\section*{Brundobler--Elser formula: a wrong result for the middle dot and its repair}

\subsection*{Model}

One electron moves coherently in a linear GaAs triple dot, with one orbital per dot and spin ignored. Opposite gate ramps shift the outer levels, and all three levels meet at $t=0$. In the basis of dots 1, 2, 3,
\begin{equation}\label{eq:H}
i\hbar\dot\psi=H\psi,\qquad
H=\begin{pmatrix}\beta t&g&0\\ g&0&g\\ 0&g&-\beta t\end{pmatrix},\qquad
\gamma=\frac{g^2}{\hbar\beta},
\end{equation}
with $g,\beta>0$. This is a case of $H=A+Bt$ with constant Hermitian $A$ and $B=\mathrm{diag}(\beta_n)$. Time runs from $-\infty$ to $+\infty$, $S_{mn}$ is the amplitude to go from dot $n$ to dot $m$, and $P_n=|S_{nn}|^2$ is the survival probability.

For a gate ramp rate $r$ we write $\beta=\eta r$. We assume a lever arm $\eta=0.1$~eV/V and a tunnel coupling $g=0.01$~meV, so all numbers below belong to this model.

\subsection*{The wrong attempt}

\textbf{This calculation is wrong.} The electron starts in dot 2. Take the Brundobler--Elser formula
\begin{equation}\label{eq:BE}
P_n=\exp\Bigl(-2\pi\sum_{m\ne n}\frac{|A_{nm}|^2}{\hbar|\beta_n-\beta_m|}\Bigr)
\end{equation}
and set $n=2$. Each neighbour has coupling $g$ and slope difference $\beta$, so
\begin{equation}\label{eq:wrong}
P_2^{\mathrm{wrong}}=e^{-2\pi(\gamma+\gamma)}=e^{-4\pi\gamma}.
\end{equation}
At $r=3$~mV/ns this gives $0.0017$, and it predicts that an infinitely slow ramp empties the middle dot.

\subsection*{The symptom}

The eigenvalues of \eqref{eq:H} are $0$ and $\pm\sqrt{\beta^2t^2+2g^2}$. The zero-energy eigenvector is
\begin{equation}
|D\rangle=\frac{g|1\rangle-\beta t|2\rangle-g|3\rangle}{\sqrt{\beta^2t^2+2g^2}}.
\end{equation}
Up to a sign it equals $|2\rangle$ at both ends of the ramp, and its gap to the other eigenstates is at least $\sqrt2\,g$. The adiabatic theorem therefore demands $P_2\to1$ as $\gamma\to\infty$, whereas \eqref{eq:wrong} tends to $0$.

\subsection*{The faulty line}

The fault is setting $n=2$ to obtain \eqref{eq:wrong}. Equation \eqref{eq:BE} has the premise that $\beta_n$ is the unique largest or smallest slope. Our slopes are $\beta,0,-\beta$: dots 1 and 3 qualify, and dot 2 does not.

\subsection*{The mended derivation}

Take any $A$ and distinct slopes. At large $|t|$, second-order perturbation theory gives
\begin{equation}
E_n=\beta_nt+A_{nn}+\frac{\hbar\kappa_n}{t}+O(t^{-2}),\qquad
\kappa_n=\sum_{m\ne n}\frac{|A_{nm}|^2}{\hbar(\beta_n-\beta_m)}.
\end{equation}
The asymptotic solutions are $\phi_n\simeq|n\rangle\exp(-i\int E_n\,dt/\hbar)$. On a large circle $t=\rho e^{i\theta}$, normalised at $\theta=0$, they have the size
\begin{equation}\label{eq:size}
\|\phi_n\|\simeq\exp\Bigl(\frac{\beta_n\rho^2\sin2\theta}{2\hbar}+\frac{A_{nn}\rho\sin\theta}{\hbar}+\kappa_n\theta\Bigr),
\end{equation}
so the slopes decide which solution dominates. Since $H$ is analytic in $t$, we may continue $\psi=\sum_m c_m\phi_m$ along the upper semicircle from $\theta=\pi$ to $0$. By Stokes's rule, the jumps of a coefficient $c_m$ are proportional to the coefficients of the solutions that dominate $\phi_m$ there.

Start in state $n$, with $\beta_n$ the largest slope. For $\pi/2<\theta<\pi$, $\phi_n$ is the smallest solution, so it generates no others. For $0<\theta<\pi/2$ it is the largest, so it can generate others but $c_n$ stays fixed. Equation \eqref{eq:size} then gives
\begin{equation}
|S_{nn}|=\lim_{\rho\to\infty}\frac{\|\phi_n\|_{\theta=0}}{\|\phi_n\|_{\theta=\pi}}=e^{-\pi\kappa_n}.
\end{equation}
All denominators in $\kappa_n$ are positive, so squaring yields \eqref{eq:BE}. For the smallest slope, the lower semicircle gives $e^{+\pi\kappa_n}$ with negative denominators, and again \eqref{eq:BE}. Neither the offsets $A_{mm}$ nor the couplings among the other states enter.

For an intermediate slope, $\phi_n$ can generate states of larger slope on the first half of the upper path. These dominate on the second half and feed back into $c_n$. On the lower path the states of smaller slope do the same, so neither path keeps $c_n$ fixed.

To find $P_2$, identify the dots with the triplet states of two spins $1/2$:
\begin{equation}
|1\rangle=|{\uparrow\uparrow}\rangle,\qquad
|2\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad
|3\rangle=|{\downarrow\downarrow}\rangle.
\end{equation}
On these states, with Pauli matrices $\sigma_x$ and $\sigma_z$,
\begin{equation}
H=h\otimes1+1\otimes h,\qquad h=\frac{\beta t}{2}\sigma_z+\frac{g}{\sqrt2}\sigma_x.
\end{equation}
Both slopes of $h$ are extremal, so \eqref{eq:BE} applies to each spin and gives the survival probability $p=e^{-\pi\gamma}$. Because $h$ is traceless, its propagator has the form
\begin{equation}
u=\begin{pmatrix}a&b\\-b^*&a^*\end{pmatrix},\qquad |a|^2=p,\qquad |b|^2=1-p.
\end{equation}
Restricting $u\otimes u$ to the triplet gives $S_{11}=S_{33}^*=a^2$ and $S_{22}=|a|^2-|b|^2$. Hence
\begin{equation}\label{eq:right}
P_1=P_3=e^{-2\pi\gamma},\qquad P_2=\bigl(2e^{-\pi\gamma}-1\bigr)^2.
\end{equation}
The outer dots obey \eqref{eq:BE}, and $P_2\to1$ for slow ramps, as the adiabatic theorem requires.

\subsection*{Size of the error}

Subtracting \eqref{eq:right} from \eqref{eq:wrong} gives
\begin{equation}
P_2^{\mathrm{wrong}}-P_2=p^4-(2p-1)^2=(1-p)^2(p^2+2p-1).
\end{equation}
For fast ramps this starts as $2\pi^2\gamma^2$, so a check to first order in $\gamma$ misses the slip. The wrong value is too high for $\sqrt2-1<p<1$ and too low for $p<\sqrt2-1$, that is, below $r=5.42$~mV/ns.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (mV/ns) & $\gamma$ & $P_1=P_3$ & $P_2^{\mathrm{wrong}}$ & $P_2$\\
\hline
50 & 0.030 & 0.8262 & 0.6826 & 0.6690\\
10 & 0.152 & 0.3850 & 0.1482 & 0.0580\\
5 & 0.304 & 0.1482 & 0.0220 & 0.0529\\
3 & 0.506 & 0.0415 & 0.0017 & 0.3511\\
\hline
\end{tabular}
\end{center}

At $r=3$~mV/ns the attempt underestimates survival in the middle dot by a factor of $204$. The ramp that empties this dot has $p=1/2$, or $r=\pi g^2/(\hbar\eta\ln2)=6.89$~mV/ns, where the attempt predicts a survival probability of $1/16$.

The correct $P_2$ and the attempt $P_2^{\mathrm{wrong}}$, plotted against the ramp rate for $g=0.01$~meV and $\eta=0.1$~eV/V, agree for fast ramps but part completely for slow ones. As $r$ decreases, $P_2$ falls to zero at $6.89$~mV/ns, crosses the wrong curve at $5.42$~mV/ns and climbs back towards $1$. The attempt instead falls monotonically to $0$, like the survival probability $P_1=P_3$ of the outer dots, for which \eqref{eq:BE} does hold.

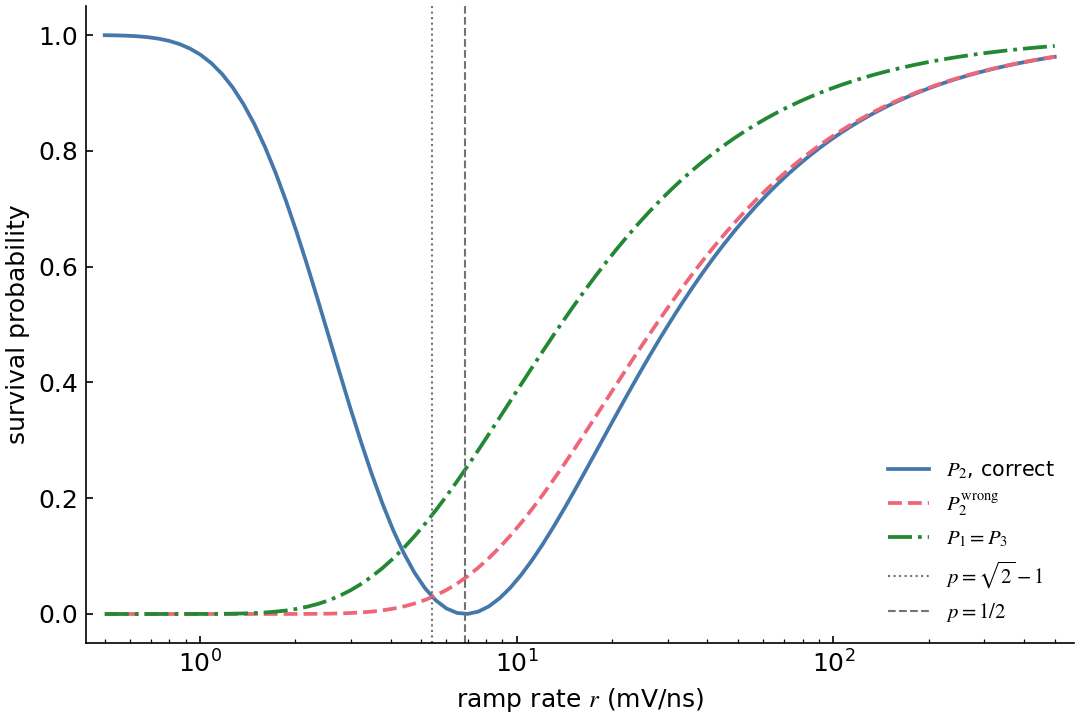

